Press on the ends of a perfectly straight column and nothing pushes it sideways. Below a critical load $F_c$ it recovers from a small sideways bend; above it, the bend grows to the left or to the right. A perovskite whose neighbouring oxygen octahedra turn in opposite senses about [111] can behave similarly. The tilt angle $\omega$ plays the part of the load, and the shift $u$ of the cations against the oxygens along [111] plays the part of the bend. The curves follow from a model energy with overdamped motion, the tilt held fixed and assumed to soften the crystal against $u$.

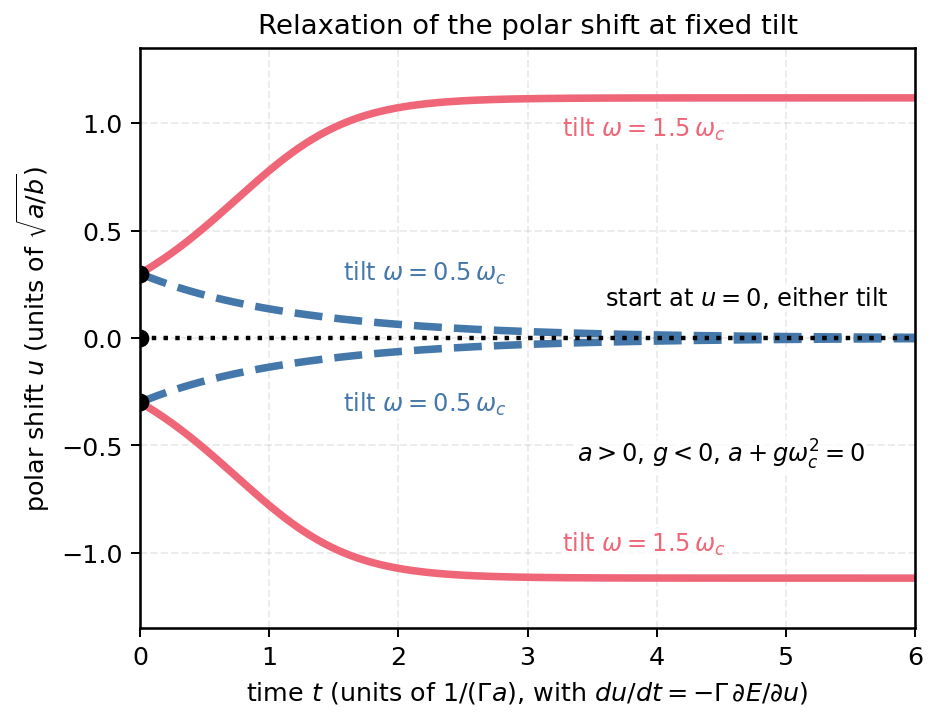

**What carries over** is the absence of a sideways force. Mirror symmetry makes left and right equivalent for the column. In the crystal, inversion about the metal ion at an octahedron's centre reverses $u$ but leaves the sense of rotation unchanged. The energy is therefore even in $u$, and its slope at $u=0$ vanishes at any tilt. That is why one dotted line serves for both tilts, although it is a valley floor at the smaller and a ridge at the larger. The two salmon curves share the same tilt and end with opposite polarity: the sign comes from the starting point. Tilt can remove the stability of the non-polar state, but it cannot choose a polar direction.

**What changes** is how the control enters. Reversing the load turns compression into tension, which stiffens the column. Reversing the tilt merely gives the same crystal moved by one octahedron, so the energy can depend only on $\omega^2$. To leading order, the stiffnesses against a small bend or shift, relative to their values without load or tilt, are

$$k_{\text{column}}=1-\frac{F}{F_c},\qquad k_{\text{crystal}}=1-\left(\frac{\omega}{\omega_c}\right)^2 .$$

With the same quartic term to stop the growth, both systems settle at $u^2=-k$ once $k$ is negative, with $u$ in the units of the vertical axis. A column at $1.5\,F_c$ would then stop at $\sqrt{0.5}\approx0.71$. Compare that with the upper salmon plateau: its height, squared, should give $1.5^2-1=1.25$.

Below threshold the square works the other way. At half the critical load the column has lost half its stiffness; at half the critical tilt the crystal has lost only a quarter. From 0.3, a linear decay with the column's stiffness would leave $0.3\,e^{-1}\approx0.11$ at $t=2$. The upper blue curve is already clearly lower there.

The crystal also has a freedom that the compressed column lacks. Symmetry fixes the power of $\omega$, but not the sign of its effect. Suppose tilt stiffens the crystal against $u$. If the untilted crystal is stable at $u=0$, there is then no $\omega_c$, and every starting shift in this model decays to zero, however large the tilt. If it is already polar without tilt, the same stiffening works against its polarity, and enough tilt can remove it.